\section*{The spin doublet law for the $K\alpha$ lines}

The $K\alpha_1$ and $K\alpha_2$ lines differ in energy by the splitting of the $L_2$ and $L_3$ levels. The Dirac--Sommerfeld formula gives this splitting in closed form. Its leading term grows as the fourth power of the effective nuclear charge. Conversion to a difference of wavelengths divides the splitting by the fourth power of the screened charge in Moseley's law.

\subsection*{Premises and conventions}

Let $m$ be the electron mass, $\alpha$ the fine-structure constant and $\mathrm{Ry}=\tfrac12 mc^2\alpha^2$ the Rydberg energy. The levels are $K=1s_{1/2}$, $L_2=2p_{1/2}$ and $L_3=2p_{3/2}$. Binding energies $B$ are positive. The derivation uses four premises.

\begin{enumerate}
\item An ion with one inner hole has a single energy for each of the holes $K$, $L_2$ and $L_3$. The recoil of the atom is left out, so the photon carries the full difference of the ionic energies.
\item An electron in the field of a fixed point charge $Z_{\rm eff}e$, with $0<\alpha Z_{\rm eff}<1$, has the Dirac--Sommerfeld energy, rest energy included,
\begin{equation}
E_{n k}=mc^2\left[1+\frac{x}{\left(n-k+\sqrt{k^2-x}\right)^2}\right]^{-1/2},
\qquad x=(\alpha Z_{\rm eff})^2,\quad k=j+\tfrac12 .
\label{eq:ds}
\end{equation}
\item The other electrons act on the two $2p$ levels in two ways. They reduce the nuclear charge to $Z_{\rm eff}=Z-s$, with the same $s$ for both levels, and they add a constant potential energy $V$, also the same for both. Hence $B_{L}=mc^2-E_{2k}-V$, with $k=1$ for $L_2$ and $k=2$ for $L_3$.
\item The geometric mean $\bar E$ of the two photon energies follows Moseley's law with a screening constant $\sigma$,
\begin{equation}
\bar E=\sqrt{E_1E_2}=\tfrac34\,\mathrm{Ry}\,(Z-\sigma)^2 .
\label{eq:moseley}
\end{equation}
\end{enumerate}

\subsection*{From the lines to the levels}

The $K\alpha_1$ line is emitted when a $K$ hole turns into an $L_3$ hole, and the $K\alpha_2$ line when it turns into an $L_2$ hole. By the first premise the photon energies are
\begin{equation}
E_1=B_K-B_{L_3},\qquad E_2=B_K-B_{L_2}.
\end{equation}
The binding energy of the $K$ level cancels in the difference. By the third premise $V$ cancels as well:
\begin{equation}
\Delta E\equiv E_1-E_2=B_{L_2}-B_{L_3}=E_{22}-E_{21}.
\label{eq:diff}
\end{equation}

\subsection*{The two levels in closed form}

For $L_3$ put $n=2$ and $k=2$ in (\ref{eq:ds}). The bracket becomes $1+x/(4-x)=4/(4-x)$, so that
\begin{equation}
\frac{E_{22}}{mc^2}=A,\qquad A=\sqrt{1-\frac{x}{4}} .
\end{equation}
For $L_2$ put $n=2$ and $k=1$, and write $g=\sqrt{1-x}$. Since $x=1-g^2$,
\begin{equation}
(1+g)^2+x=1+2g+g^2+1-g^2=2(1+g),
\end{equation}
and therefore
\begin{equation}
\frac{E_{21}}{mc^2}=\frac{1+g}{\sqrt{2(1+g)}}=B,\qquad B=\sqrt{\frac{1+g}{2}} .
\end{equation}
From here on $B$ without an index denotes this number.

\subsection*{The splitting}

The difference $A-B$ is best found from the difference of the squares. With $x=1-g^2$,
\begin{equation}
A^2-B^2=1-\frac{1-g^2}{4}-\frac{1+g}{2}=\frac{1-2g+g^2}{4}=\frac{(1-g)^2}{4}.
\end{equation}
Because $(1-g)(1+g)=x$, the factor $1-g$ equals $x/(1+g)$. Division by $A+B$ gives
\begin{equation}
A-B=\frac{x^2}{4(1+g)^2(A+B)} .
\end{equation}
As $x\to0$ the numbers $g$, $A$ and $B$ all tend to 1, and the denominator tends to 32. It is thus convenient to separate the leading term:
\begin{equation}
\Delta E=\frac{mc^2x^2}{32}\,\Phi(x),\qquad
\Phi(x)=\frac{8}{(1+g)^2(A+B)} .
\end{equation}
Insert $x=\alpha^2(Z-s)^2$ and $mc^2=2\,\mathrm{Ry}/\alpha^2$. The result is
\begin{equation}
\Delta E=\frac{\mathrm{Ry}\,\alpha^2(Z-s)^4}{16}\,\Phi\!\left(\alpha^2(Z-s)^2\right).
\label{eq:closed}
\end{equation}
For $0<x<1$ each of $g$, $A$ and $B$ lies between 0 and 1, so $\Phi>1$. The splitting is positive, $K\alpha_1$ has the higher photon energy, and the leading term is a lower bound to the splitting.

To find the first correction, expand the factors of $\Phi$ to first order in $x$:
\begin{equation}
g=1-\frac{x}{2}+O(x^2),\qquad
A=1-\frac{x}{8}+O(x^2),\qquad
B=1-\frac{x}{8}+O(x^2).
\end{equation}
The last expansion follows from $B^2=(1+g)/2=1-x/4+O(x^2)$. Then
\begin{equation}
(1+g)^2=4\left(1-\frac{x}{2}\right)+O(x^2),\qquad
A+B=2\left(1-\frac{x}{8}\right)+O(x^2).
\end{equation}
The product of these factors is $8(1-\tfrac58x)+O(x^2)$, which gives $\Phi=1+\tfrac58x+O(x^2)$. The spin doublet law is therefore
\begin{equation}
\boxed{\;
\Delta E=\frac{\mathrm{Ry}\,\alpha^2(Z-s)^4}{16}
\left[1+\frac58\,\alpha^2(Z-s)^2+O\!\left(\alpha^4(Z-s)^4\right)\right]\;}
\label{eq:law}
\end{equation}

\subsection*{The separation in wavelength}

With $\lambda_i=hc/E_i$ and the geometric mean $\bar E$,
\begin{equation}
\Delta\lambda\equiv\lambda_2-\lambda_1
=hc\,\frac{E_1-E_2}{E_1E_2}=\frac{hc\,\Delta E}{\bar E^{2}} .
\end{equation}
Equation (\ref{eq:moseley}) gives $\bar E^2=\tfrac{9}{16}\mathrm{Ry}^2(Z-\sigma)^4$. Together with (\ref{eq:closed}) this yields
\begin{equation}
\Delta\lambda=\Delta\lambda_0\left(\frac{Z-s}{Z-\sigma}\right)^{4}\Phi,
\qquad
\Delta\lambda_0=\frac{\alpha^2hc}{9\,\mathrm{Ry}} .
\label{eq:dl}
\end{equation}
The length $\Delta\lambda_0$ does not contain $Z$. What dependence remains comes from the difference between the two screening constants and from $\Phi$. To measure it, hold $s$ and $\sigma$ fixed, treat $Z$ as continuous and take the logarithmic derivative. The screening factor contributes
\begin{equation}
4Z\left(\frac{1}{Z-s}-\frac{1}{Z-\sigma}\right)=\frac{4Z(s-\sigma)}{(Z-s)(Z-\sigma)} .
\end{equation}
Since $\ln\Phi=\tfrac58\alpha^2(Z-s)^2+O(\alpha^4)$, the second factor contributes $\tfrac54\alpha^2Z(Z-s)$ to order $\alpha^2$. The local exponents of the two separations are then
\begin{align}
\eta_\lambda&=\frac{d\ln\Delta\lambda}{d\ln Z}
=\frac{4Z(s-\sigma)}{(Z-s)(Z-\sigma)}+\frac54\alpha^2Z(Z-s)+O(\alpha^4),
\label{eq:etal}\\
\eta_E&=\frac{d\ln\Delta E}{d\ln Z}
=\frac{4Z}{Z-s}+\frac54\alpha^2Z(Z-s)+O(\alpha^4).
\label{eq:etae}
\end{align}

\subsection*{Illustration: the Mo $K\alpha$ doublet in powder diffraction}

Molybdenum has $Z=$ 42. The screening constants are assumed parameters of the model, $s=$ 3.5 for the splitting and $\sigma=$ 1 for the mean energy. Then $x=$ 0.0789 and $\Phi=$ 1.052, while the first-order bracket in (\ref{eq:law}) is 1.049. The leading term of the splitting is 99.5 eV, and the closed form (\ref{eq:closed}) gives
\begin{equation}
\Delta E=\text{105 eV}.
\end{equation}

The mean photon energy from (\ref{eq:moseley}) is 17153 eV, which corresponds to the wavelength $\bar\lambda=hc/\bar E=$ 0.7228 \AA. The $Z$-free length is $\Delta\lambda_0=$ 0.00539 \AA, and (\ref{eq:dl}) reduces it to $\Delta\lambda=$ 0.00441 \AA. The exponents (\ref{eq:etal}) and (\ref{eq:etae}), evaluated to order $\alpha^2$, are $\eta_\lambda=$ 0.374 and $\eta_E=$ 4.47. Near molybdenum the separation in wavelength thus varies with $Z$ at less than a tenth of the relative rate of the separation in energy. In this sense it is nearly independent of $Z$.

The separations $\Delta E$ and $\Delta\lambda$, each divided by its value for molybdenum, are plotted on a logarithmic scale against $Z$, from the closed forms (\ref{eq:closed}) and (\ref{eq:dl}) with $s=$ 3.5 and $\sigma=$ 1 held fixed. The energy curve climbs steeply over the whole range, while the wavelength curve rises only slightly.

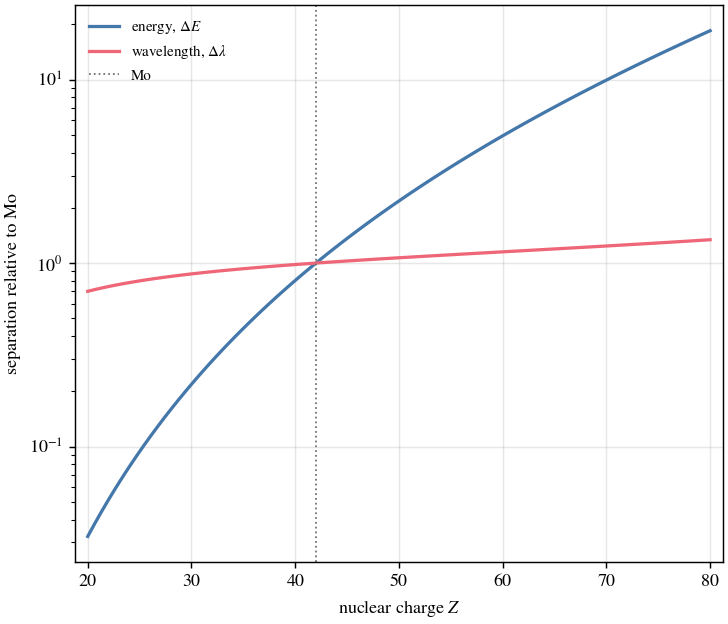

The same lattice planes reflect the two lines at different angles. Bragg's law in first order is $2d\sin\theta=\lambda$. Its differential is $2d\cos\theta\,\delta\theta=\delta\lambda$, and division by Bragg's law gives, to first order in $\Delta\lambda$,
\begin{equation}
\Delta(2\theta)=2\tan\theta\,\frac{\Delta\lambda}{\bar\lambda} .
\end{equation}
For a model powder with an assumed plane spacing $d=$ 0.8 \AA, the mean wavelength is reflected at $2\theta=$ 53.7$^\circ$. The $K\alpha_2$ reflection lies 0.354$^\circ$ above the $K\alpha_1$ reflection on the $2\theta$ scale.